\section{The Nernst--Hartley diffusion coefficient and ambipolar diffusion in silicon}

\subsection{Premises and conventions}

A fully dissociated salt is dissolved in a neutral solvent at uniform temperature $T$ and pressure. One formula unit gives $\nu_+$ cations of charge number $z_+>0$ and $\nu_-$ anions of charge number $z_-<0$, so that
\begin{equation}\label{eq:stoich}
\nu_+z_+=\nu_-|z_-|\equiv w,\qquad \nu\equiv\nu_++\nu_- .
\end{equation}
All fields depend on one coordinate $x$ and on the time $t$, and a prime denotes $\partial/\partial x$. The molar concentrations are $c_i$ with $i=\pm$, the electric potential is $\phi$, the field is $E=-\phi'$, and $R$ and $F$ are the gas and Faraday constants. The free energy is taken as the integral of a local function of the concentrations plus the mean-field Coulomb energy. Its functional derivative with respect to $c_i$ is the electrochemical potential $\tilde\mu_i=\mu_i+z_iF\phi$, in which the chemical potential $\mu_i$ is a function of the local composition.

Each species is assumed to drift relative to the solvent at a velocity proportional to the force $-\tilde\mu_i'$ that acts on it, with no contribution from the force on the other species. The fluxes relative to the solvent and the current density are then
\begin{equation}\label{eq:flux}
J_i=-\frac{D_ic_i}{RT}\,\tilde\mu_i',\qquad j=F\,(z_+J_++z_-J_-).
\end{equation}
This law defines the positive coefficients $D_i$, which may depend on composition. A solution is called ideal if $\mu_i$ equals $RT\ln c_i$ plus a constant. In that case Eq.~\eqref{eq:flux} becomes the Nernst--Planck equation,
\begin{equation}\label{eq:np}
J_i=-D_i\left(c_i'+\frac{z_iF}{RT}\,c_i\phi'\right).
\end{equation}

\subsection{Ionic conductivity and ionic diffusion}

\paragraph{Problem 1.} The molar ionic conductivities $\lambda_i$, counted per mole of ions, are defined by splitting the conductivity of a uniform solution into the contributions of the two species, $\sigma=\lambda_+c_++\lambda_-c_-$. Express $D_i$ through $\lambda_i$ and through the electrical mobility $u_i$, the drift speed per unit field.

\paragraph{Solution.} In a uniform solution $\mu_i'=0$, so that $\tilde\mu_i'=-z_iFE$. Equation~\eqref{eq:flux} gives
\begin{equation}\label{eq:ohm}
J_i=\frac{z_iFD_ic_i}{RT}\,E,\qquad \sigma=\frac{j}{E}=\frac{F^2}{RT}\sum_i z_i^2D_ic_i .
\end{equation}
The drift speed is $|J_i|/c_i$, and $\lambda_i$ is the factor that multiplies $c_i$ in $\sigma$. Hence the Nernst--Einstein relations read
\begin{equation}\label{eq:ne}
D_i=\frac{RT\lambda_i}{z_i^2F^2}=\frac{RTu_i}{|z_i|F}.
\end{equation}
The charge number enters $\lambda_i$ twice, once through the force on an ion and once through the charge that the ion carries. The derivation has used Eq.~\eqref{eq:flux} without the premise of ideality, so Eq.~\eqref{eq:ne} holds at each composition with $D_i$ and $\lambda_i$ taken at that composition.

\subsection{Coupling by the diffusion field}

\paragraph{Problem 2.} Assume local electroneutrality and a boundary through which no current passes. Show that the two species move with a common velocity, and relate their flux to the gradient of the chemical potential of the salt. For an ideal solution, find the electric field that enforces the common motion.

\paragraph{Solution.} Electroneutrality, $z_+c_+=|z_-|c_-$, and Eq.~\eqref{eq:stoich} allow one salt concentration $c$ to be defined by $c_i=\nu_ic$. A neutral solution carries no current by convection, so $j$ is the same in every frame. Charge conservation with zero charge density gives $j'=0$, and the boundary condition then gives $j=0$ throughout. By Eq.~\eqref{eq:stoich} this means
\begin{equation}
\frac{J_+}{\nu_+}=\frac{J_-}{\nu_-}\equiv J .
\end{equation}
Both species thus move relative to the solvent with the velocity $J/c$, and $J$ is the flux of salt. Solving Eq.~\eqref{eq:flux} for the forces yields
\begin{equation}\label{eq:forces}
\tilde\mu_i'=-\frac{RT}{D_i}\,\frac{J}{c}.
\end{equation}
The electric potential cancels from the chemical potential of a formula unit,
\begin{equation}
\mu\equiv\nu_+\tilde\mu_++\nu_-\tilde\mu_-=\nu_+\mu_++\nu_-\mu_- ,
\end{equation}
because the formula unit is neutral. Multiplying Eq.~\eqref{eq:forces} by $\nu_i$ and adding the two equations therefore eliminates the field:
\begin{equation}\label{eq:salt}
J=-\frac{D_0c}{\nu RT}\,\mu',\qquad \frac{\nu}{D_0}=\frac{\nu_+}{D_+}+\frac{\nu_-}{D_-}.
\end{equation}
The friction coefficients $RT/D_i$ of the ions in a formula unit add, and $D_0$ is a weighted harmonic mean that lies between $D_+$ and $D_-$. Since $\nu_+/\nu_-=|z_-|/z_+$, it can be written with the charge numbers, and by Eq.~\eqref{eq:ne} with the conductivities:
\begin{equation}\label{eq:d0}
D_0=\frac{(z_++|z_-|)D_+D_-}{z_+D_++|z_-|D_-}
=\frac{RT}{F^2}\,\frac{z_++|z_-|}{z_+|z_-|}\,\frac{\lambda_+\lambda_-}{|z_-|\lambda_++z_+\lambda_-}.
\end{equation}
For a 1:1 salt this reduces to
\begin{equation}\label{eq:one}
D_0=\frac{2D_+D_-}{D_++D_-},
\end{equation}
which is less than twice the smaller of the two ionic coefficients.

For an ideal solution, inserting Eq.~\eqref{eq:np} in $J_+/\nu_+=J_-/\nu_-$ gives
\begin{equation}
D_+\left(c'+\frac{z_+F}{RT}\,c\phi'\right)=D_-\left(c'-\frac{|z_-|F}{RT}\,c\phi'\right),
\end{equation}
and hence
\begin{equation}\label{eq:field}
\phi'=-E=\frac{RT}{F}\,\frac{D_--D_+}{z_+D_++|z_-|D_-}\,(\ln c)'.
\end{equation}
If $D_->D_+$, the concentrated side is at the higher potential. The field then points down the concentration gradient, so that it speeds up the cations and holds back the anions.

\subsection{The thermodynamic factor and the frame of reference}

\paragraph{Problem 3.} Let the solvent have concentration $c_s$ and molar mass $M_s$, so that the molality of the salt is $m=c/(c_sM_s)$. The mean molal activity coefficient $\gamma$ is defined by
\begin{equation}\label{eq:act}
\mu=\mu^\circ+\nu RT\ln(\gamma m/m^\circ),
\end{equation}
where $m^\circ$ is the standard molality and the stoichiometric constants are absorbed in $\mu^\circ$. Bring Eq.~\eqref{eq:salt} into the form of Fick's law, first in the frame of the solvent and then in the frame that moves with the volume-average velocity.

\paragraph{Solution.} At fixed temperature and pressure $\mu$ is a function of one composition variable. Define two thermodynamic factors,
\begin{equation}\label{eq:factors}
f_c=\frac{1}{\nu RT}\frac{d\mu}{d\ln c},\qquad
f_m=\frac{1}{\nu RT}\frac{d\mu}{d\ln m}=1+\frac{d\ln\gamma}{d\ln m}.
\end{equation}
The chain rule turns Eq.~\eqref{eq:salt} into Fick's law in the frame of the solvent,
\begin{equation}\label{eq:fick}
J=-D_0f_c\,c',
\end{equation}
with $f_c=1$ for an ideal solution.

To relate the two factors, let $V$ and $V_s$ be the partial molar volumes of salt and solvent, and put $\theta=c_sV_s$. Euler's theorem gives $cV+c_sV_s=1$, and the Gibbs--Duhem relation for the volume gives $c\,dV+c_s\,dV_s=0$. Together they imply $V\,dc+V_s\,dc_s=0$, so that
\begin{equation}
d\ln m=\frac{dc}{c}-\frac{dc_s}{c_s}=\left(1+\frac{cV}{c_sV_s}\right)\frac{dc}{c}=\frac{d\ln c}{\theta}.
\end{equation}
It follows that $f_m=\theta f_c$.

If $v$ and $v_s$ are the velocities of salt and solvent, then $J=c(v-v_s)$, and the volume-average velocity is $\bar v=(1-\theta)v+\theta v_s$. The flux of salt relative to $\bar v$ is
\begin{equation}
J^V=c\,(v-\bar v)=\theta c\,(v-v_s)=\theta J .
\end{equation}
The change of frame thus supplies the factor $\theta$ that converts $f_c$ into $f_m$. The result is $J^V=-Dc'$ with the Nernst--Hartley coefficient
\begin{equation}\label{eq:nh}
D=\frac{(z_++|z_-|)D_+D_-}{z_+D_++|z_-|D_-}\left(1+\frac{d\ln\gamma}{d\ln m}\right).
\end{equation}
Its premises are full dissociation, uniform temperature and pressure, the flux law \eqref{eq:flux} without cross terms, local electroneutrality and zero current.

When $V$ and $V_s$ are constant, the continuity equations of salt and solvent can be multiplied by these volumes and added, which gives $\bar v'=0$. A fixed impermeable wall then makes $\bar v$ vanish everywhere, and in the frame of the vessel
\begin{equation}
\frac{\partial c}{\partial t}=(Dc')'.
\end{equation}

\subsection{An unsymmetrical salt}

\paragraph{Problem 4.} A model salt with $z_+=2$, $z_-=-1$, $\nu_+=1$ and $\nu_-=2$ has the assumed conductivities $\lambda_+=120\,\mathrm{S\,cm^2\,mol^{-1}}$ and $\lambda_-=75\,\mathrm{S\,cm^2\,mol^{-1}}$. Its activity coefficient is assumed to follow
\begin{equation}
\ln\gamma=-\frac{Az_+|z_-|\,\xi}{1+\xi},\qquad \xi^2=\frac{(\nu_+z_+^2+\nu_-z_-^2)\,m}{2m^\circ},
\end{equation}
with an assumed $A=1.2$ and with $m^\circ=1\,\mathrm{mol\,kg^{-1}}$. Find $D$ at $T=300\,\mathrm{K}$ and $m=0.01\,\mathrm{mol\,kg^{-1}}$.

\paragraph{Solution.} Equation~\eqref{eq:ne} gives $D_+=8.04 \times 10^{-6}\,\mathrm{cm^2\,s^{-1}}$ and $D_-=2.01 \times 10^{-5}\,\mathrm{cm^2\,s^{-1}}$. The cation has the larger molar conductivity but the smaller diffusion coefficient, because its conductivity is divided by $z_+^2=4$. From Eq.~\eqref{eq:d0},
\begin{equation}
D_0=\frac{3D_+D_-}{2D_++D_-}=1.34 \times 10^{-5}\,\mathrm{cm^2\,s^{-1}}.
\end{equation}
Here $\xi^2=3m/m^\circ$ and $d\xi/d\ln m=\xi/2$, so that
\begin{equation}
f_m=1-\frac{A\xi}{(1+\xi)^2}=0.849.
\end{equation}
The model salt therefore diffuses with $D=1.14 \times 10^{-5}\,\mathrm{cm^2\,s^{-1}}$. This is below $D_0$ because $\gamma$ falls with rising molality, which weakens the gradient of $\mu$ at a given gradient of $\ln m$.

\subsection{Electroneutrality as a long-wavelength limit}

\paragraph{Problem 5.} Replace electroneutrality and zero current by Poisson's equation, $\varepsilon\phi''=-F\sum_iz_ic_i$, with a uniform permittivity $\varepsilon$. For an ideal solution in a solvent at rest, find the decay rates of a small perturbation $c_i=\nu_i[c+a_i(t)\cos kx]$ of a uniform state. Take $D_+\ne D_-$, and bound the difference between the slow rate and $D_0k^2$.

\paragraph{Solution.} The perturbation produces the potential $\phi=\phi_k\cos kx$ with $\varepsilon k^2\phi_k=Fw(a_+-a_-)$. To first order in the amplitudes, the continuity equation $\partial c_i/\partial t=-J_i'$ and Eq.~\eqref{eq:np} give
\begin{equation}
\frac{da_i}{dt}=-D_ik^2\left(a_i+\frac{z_iFc}{RT}\,\phi_k\right).
\end{equation}
Define the inverse Debye length $\kappa$ and the dielectric relaxation rate $\omega$ by
\begin{equation}\label{eq:kappa}
\kappa_i^2=\frac{z_i^2F^2\nu_ic}{\varepsilon RT},\qquad \kappa^2=\kappa_+^2+\kappa_-^2,\qquad \omega=D_+\kappa_+^2+D_-\kappa_-^2=\frac{\sigma}{\varepsilon},
\end{equation}
where the last equality follows from Eq.~\eqref{eq:ohm}. Eliminating $\phi_k$ leaves
\begin{equation}\label{eq:matrix}
\frac{d}{dt}\begin{pmatrix}a_+\\a_-\end{pmatrix}
=-\begin{pmatrix}D_+(k^2+\kappa_+^2)&-D_+\kappa_+^2\\-D_-\kappa_-^2&D_-(k^2+\kappa_-^2)\end{pmatrix}
\begin{pmatrix}a_+\\a_-\end{pmatrix}.
\end{equation}
The matrix has trace $\omega+(D_++D_-)k^2$ and determinant $D_+D_-k^2(k^2+\kappa^2)$. Since $\kappa_+^2/\kappa_-^2=z_+/|z_-|$, Eq.~\eqref{eq:d0} implies $D_+D_-\kappa^2=D_0\omega$. A mode that decays as $e^{-rt}$ therefore obeys
\begin{equation}\label{eq:char}
(r-D_+k^2)(r-D_-k^2)-\omega\,(r-D_0k^2)=0 .
\end{equation}

Let $D_<$ and $D_>$ be the smaller and the larger ionic coefficient. The left side of Eq.~\eqref{eq:char} is positive at $r=D_<k^2$, negative at $r=D_0k^2$, and positive again for large $r$. The smaller root, written as $r=D_kk^2$, thus has $D_<<D_k<D_0$, and it satisfies
\begin{equation}\label{eq:bound}
0<D_0-D_k=\frac{k^2}{\omega}(D_k-D_<)(D_>-D_k)\le\frac{k^2}{4\omega}(D_+-D_-)^2 .
\end{equation}
The last step uses the fact that a product of two positive numbers with a fixed sum is largest when they are equal. The other root is the trace minus $D_kk^2$, and it exceeds $\omega$.

In the slow mode the continuity equation gives $J_i=\nu_iD_kk\,a_i\sin kx$. This flux and the first row of Eq.~\eqref{eq:matrix} fix the relative current and the relative charge imbalance:
\begin{equation}\label{eq:imb}
\frac{j}{z_+FJ_+}=\frac{a_+-a_-}{a_+}=\frac{k^2}{\kappa_+^2}\left(\frac{D_k}{D_+}-1\right).
\end{equation}
At fixed $D_+$ and $D_-$, both this ratio and the bound in Eq.~\eqref{eq:bound} vanish as $k^2/\kappa^2$. Electroneutrality, zero current and diffusion with the coefficient $D_0$ are therefore recovered for $k\ll\kappa$ and $t\gg1/\omega$, when the fast mode has decayed.

\subsection{Electrons and holes as a 1:1 electrolyte}

\paragraph{Problem 6.} An undoped semiconductor with a rigid lattice and no trapped charge contains holes and electrons of number densities $p$ and $n$ and mobilities $u_p$ and $u_n$. Treat the carriers as Fermi gases in parabolic bands that interact through the mean electric field and obey Eq.~\eqref{eq:flux}. The effective densities of states are $N_v$ and $N_c$, the band gap is $E_g=E_c-E_v$, and pairs recombine at the net rate $U$ per unit volume. Find the ambipolar diffusion coefficient under local neutrality and zero current, and the equilibrium carrier density in the Boltzmann limit.

\paragraph{Solution.} Holes take the place of the cations and electrons that of the anions, with $z_\pm=\pm1$ and $\nu=2$. Quantities are now counted per particle, so $R$ is replaced by the Boltzmann constant $k_B$ and $F$ by the elementary charge $q$. Equation~\eqref{eq:ne} becomes
\begin{equation}\label{eq:einstein}
D_p=\frac{k_BT}{q}\,u_p,\qquad D_n=\frac{k_BT}{q}\,u_n .
\end{equation}
Recombination removes equal numbers of both carriers and drops out of the conservation law for charge. The argument of Problem 2 therefore holds with $c$ replaced by $n=p$. The lattice takes the place of the solvent and is at rest, so the flux is given by Eq.~\eqref{eq:fick}, with the factor $f_c$.

The densities are $n=N_c\mathcal F_{1/2}(\eta_n)$ and $p=N_v\mathcal F_{1/2}(\eta_p)$, where
\begin{equation}
\mathcal F_\alpha(\eta)=\frac{1}{\Gamma(\alpha+1)}\int_0^\infty\frac{y^\alpha\,dy}{1+e^{y-\eta}},\qquad \frac{d\mathcal F_{1/2}}{d\eta}=\mathcal F_{-1/2}.
\end{equation}
The chemical potentials are $\mu_n=E_c+k_BT\eta_n$ for an electron and $\mu_p=-E_v+k_BT\eta_p$ for a hole, so that a pair has
\begin{equation}
\mu=E_g+k_BT\,(\eta_n+\eta_p).
\end{equation}
For each band $d\eta/d\ln n=\mathcal F_{1/2}/\mathcal F_{-1/2}$, and Eq.~\eqref{eq:factors} gives
\begin{equation}\label{eq:fermi}
f_c=\frac12\left[\frac{\mathcal F_{1/2}(\eta_n)}{\mathcal F_{-1/2}(\eta_n)}+\frac{\mathcal F_{1/2}(\eta_p)}{\mathcal F_{-1/2}(\eta_p)}\right].
\end{equation}
The continuity equation for pairs and the ambipolar coefficient $D_a$ are then
\begin{equation}\label{eq:amb}
\frac{\partial n}{\partial t}=(D_an')'-U,\qquad D_a=D_0f_c=\frac{2k_BT}{q}\,\frac{u_nu_p}{u_n+u_p}\,f_c .
\end{equation}
In the Boltzmann limit, $\eta_n,\eta_p\to-\infty$, both Fermi integrals approach $e^\eta$. The carriers then form an ideal solution with $f_c=1$. Equilibrium with respect to the creation of pairs requires $\mu=0$, which in this limit fixes the intrinsic density,
\begin{equation}\label{eq:ni}
n_i=\sqrt{N_cN_v}\,\exp\left(-\frac{E_g}{2k_BT}\right).
\end{equation}

\subsection{Ambipolar diffusion in intrinsic silicon}

\paragraph{Problem 7.} Model intrinsic silicon at $T=300\,\mathrm{K}$ with the compiled band gap $E_g=1.12\,\mathrm{eV}$ (Wing 2021) and the compiled static dielectric constant $\varepsilon/\varepsilon_0=11.7$ (Ioffe Institute). Complete the model with the assumed, density-independent mobilities $u_n=1400\,\mathrm{cm^2\,V^{-1}\,s^{-1}}$ and $u_p=500\,\mathrm{cm^2\,V^{-1}\,s^{-1}}$, and with the assumed values $N_c=3 \times 10^{19}\,\mathrm{cm^{-3}}$ and $N_v=10^{19}\,\mathrm{cm^{-3}}$. All results below belong to this model.

(a) Find $D_a$ near equilibrium. (b) Test the neutral description on a weak sinusoidal modulation of period $1\,\mathrm{mm}$, leaving out recombination. (c) Find $D_a$ when injection raises the densities to $n=p=10^{19}\,\mathrm{cm^{-3}}$.

\paragraph{Solution.} (a) Equation~\eqref{eq:ni} gives $n_i=6.78 \times 10^{9}\,\mathrm{cm^{-3}}$, which corresponds to $\eta_n=-22.2$ and $\eta_p=-21.1$. At these arguments Eq.~\eqref{eq:fermi} differs from unity by less than one part in a million, and we set $f_c=1$. Equation~\eqref{eq:einstein} gives $D_n=36.2\,\mathrm{cm^2\,s^{-1}}$ and $D_p=12.9\,\mathrm{cm^2\,s^{-1}}$, so that by Eq.~\eqref{eq:one}
\begin{equation}
D_a=D_0=\frac{2D_nD_p}{D_n+D_p}=19.0\,\mathrm{cm^2\,s^{-1}}.
\end{equation}
The diffusion field follows from Eq.~\eqref{eq:field}:
\begin{equation}\label{eq:beta}
\phi'=\frac{k_BT}{q}\,\beta\,(\ln n)',\qquad \beta=\frac{D_n-D_p}{D_n+D_p}=0.474.
\end{equation}
Inserting it in Eq.~\eqref{eq:np} shows that $D_0=(1+\beta)D_p=(1-\beta)D_n$. The field adds the fraction $\beta$ to the diffusive flux of the holes and removes the same fraction from that of the electrons.

(b) For the carriers, Eq.~\eqref{eq:kappa} reads
\begin{equation}
\kappa^2=\frac{2q^2n_i}{\varepsilon k_BT},\qquad \omega=\frac{qn_i(u_n+u_p)}{\varepsilon},
\end{equation}
which gives $1/\kappa=35.1\,\mu\mathrm{m}$ and $1/\omega=0.502\,\mu\mathrm{s}$. The modulation has $k/\kappa=0.221$. The smaller root of Eq.~\eqref{eq:char} gives $D_k=18.8\,\mathrm{cm^2\,s^{-1}}$ and a decay time $1/(D_kk^2)=13.4\,\mu\mathrm{s}$. Thus $D_k$ lies below $D_0$ by $1.1\,\%$, within the bound of $1.4\,\%$ set by Eq.~\eqref{eq:bound}. By Eq.~\eqref{eq:imb}, with $\kappa_+^2=\kappa^2/2$, the electron amplitude is smaller than the hole amplitude by $4.5\,\%$.

Solving Eq.~\eqref{eq:char} for the smaller root at other wavenumbers, with the same intrinsic silicon at $T=300\,\mathrm{K}$, gives the plotted curve of $D_k$ against $k/\kappa$, shown with its lower bound, the larger of $D_p$ and $D_0-k^2(D_n-D_p)^2/4\omega$. For $k\ll\kappa$ the field ties the two carriers together and $D_k$ approaches the neutral value $D_0=19.0\,\mathrm{cm^2\,s^{-1}}$; the modulation considered here lies near the end of this plateau. Around $k=\kappa$ the neutral description fails, and for $k\gg\kappa$ the coefficient falls to $D_p=12.9\,\mathrm{cm^2\,s^{-1}}$, that of the slower carrier diffusing alone.

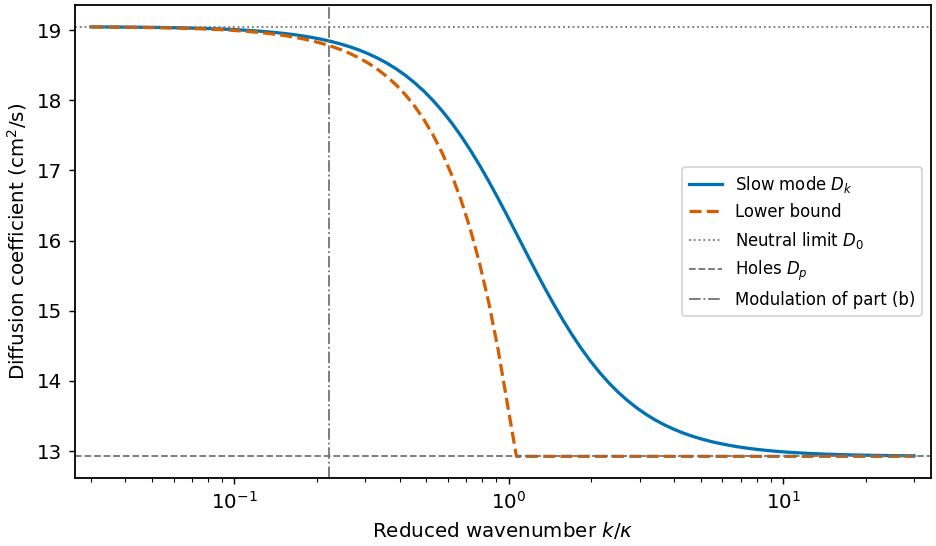

(c) Inverting the two Fermi integrals at the injected density gives $\eta_n=-0.98$ and $\eta_p=0.35$. Equation~\eqref{eq:fermi} then yields $f_c=1.23$, and Eq.~\eqref{eq:amb} yields $D_a=23.4\,\mathrm{cm^2\,s^{-1}}$. With the mobilities held fixed, the rise above $D_0$ comes from the thermodynamic factor: Fermi statistics makes $\mu$ grow faster with $\ln n$ than it does in an ideal solution.

\paragraph{Problem 8.} The silicon of Problem 7 fills the half-space $x>0$. Pairs enter at its surface with the steady flux $J_p(0)=J_n(0)=G=10^{11}\,\mathrm{cm^{-2}\,s^{-1}}$, and the field vanishes at $x=0$. The excess densities $\delta p=p-n_i$ and $\delta n=n-n_i$ vanish at large depth and recombine at the rate $U=(\delta p+\delta n)/2\tau$, with an assumed lifetime $\tau=100\,\mu\mathrm{s}$. Working to first order in $G$ and keeping Poisson's equation, find the carrier profile and the Dember voltage $\phi(0)-\phi(\infty)$.

\paragraph{Solution.} Put $\psi=q\phi/k_BT$, and introduce the mean excess $S=(\delta p+\delta n)/2$ and the half difference $Q=(\delta p-\delta n)/2$. The linearised steady-state equations are
\begin{equation}
D_p(\delta p''+n_i\psi'')=\frac{S}{\tau},\qquad D_n(\delta n''-n_i\psi'')=\frac{S}{\tau},\qquad n_i\psi''=-\kappa^2Q .
\end{equation}
Divide the first two by $D_p$ and $D_n$, and use $1/D_p+1/D_n=2/D_0$ and $1/D_p-1/D_n=2\beta/D_0$. Their sum and difference become
\begin{equation}\label{eq:sq}
S''=\frac{S}{L^2},\qquad Q''-\kappa^2Q=\frac{\beta S}{L^2},\qquad L=\sqrt{D_0\tau}.
\end{equation}
The field has cancelled from the first equation, so the steady mean excess is governed by $D_0$ at any value of $\kappa L$.

With $\psi'(0)=0$, the surface fluxes require $\delta p'(0)=-G/D_p$ and $\delta n'(0)=-G/D_n$, that is, $S'(0)=-G/D_0$ and $Q'(0)=-\beta G/D_0$. For $\kappa L\ne1$ the decaying solutions of Eq.~\eqref{eq:sq} with these slopes are
\begin{equation}
S=S_0e^{-x/L},\qquad Q=\beta S_0\,\frac{\kappa L\,e^{-\kappa x}-e^{-x/L}}{\kappa^2L^2-1},\qquad S_0=\frac{GL}{D_0}.
\end{equation}
The integral of $Q$ over the half-space is zero, so the field also vanishes at large depth. Integrating Poisson's equation twice, with $\psi(\infty)=0$, gives
\begin{equation}
\psi=\frac{\beta S_0}{n_i}\,\frac{\kappa^2L^2e^{-x/L}-\kappa L\,e^{-\kappa x}}{\kappa^2L^2-1}.
\end{equation}
At the surface these expressions reduce to
\begin{equation}\label{eq:dember}
\frac{Q(0)}{S_0}=\frac{\beta}{1+\kappa L},\qquad
\phi(0)-\phi(\infty)=\frac{k_BT}{q}\,\frac{\beta S_0}{n_i}\,\frac{\kappa L}{1+\kappa L}.
\end{equation}
The neutral description, Eq.~\eqref{eq:beta}, gives the voltage $(k_BT/q)\,\beta\ln(1+S_0/n_i)$. To first order in $G$ this is the limit of Eq.~\eqref{eq:dember} for $\kappa L\to\infty$.

In the silicon model $\kappa L=12.4$ and $S_0=2.29 \times 10^{8}\,\mathrm{cm^{-3}}$, so that the expansion parameter is $S_0/n_i=0.034$. The imbalance at the surface is $Q(0)/S_0=0.035$. The surface is positive with respect to the bulk by $0.38\,\mathrm{mV}$, which is the fraction $0.93$ of the first-order neutral value. The mean excess of electrons and holes decays into the crystal over the ambipolar diffusion length $L=436\,\mu\mathrm{m}$, set by the lifetime and by the Nernst--Hartley coefficient $D_0=19.0\,\mathrm{cm^2\,s^{-1}}$.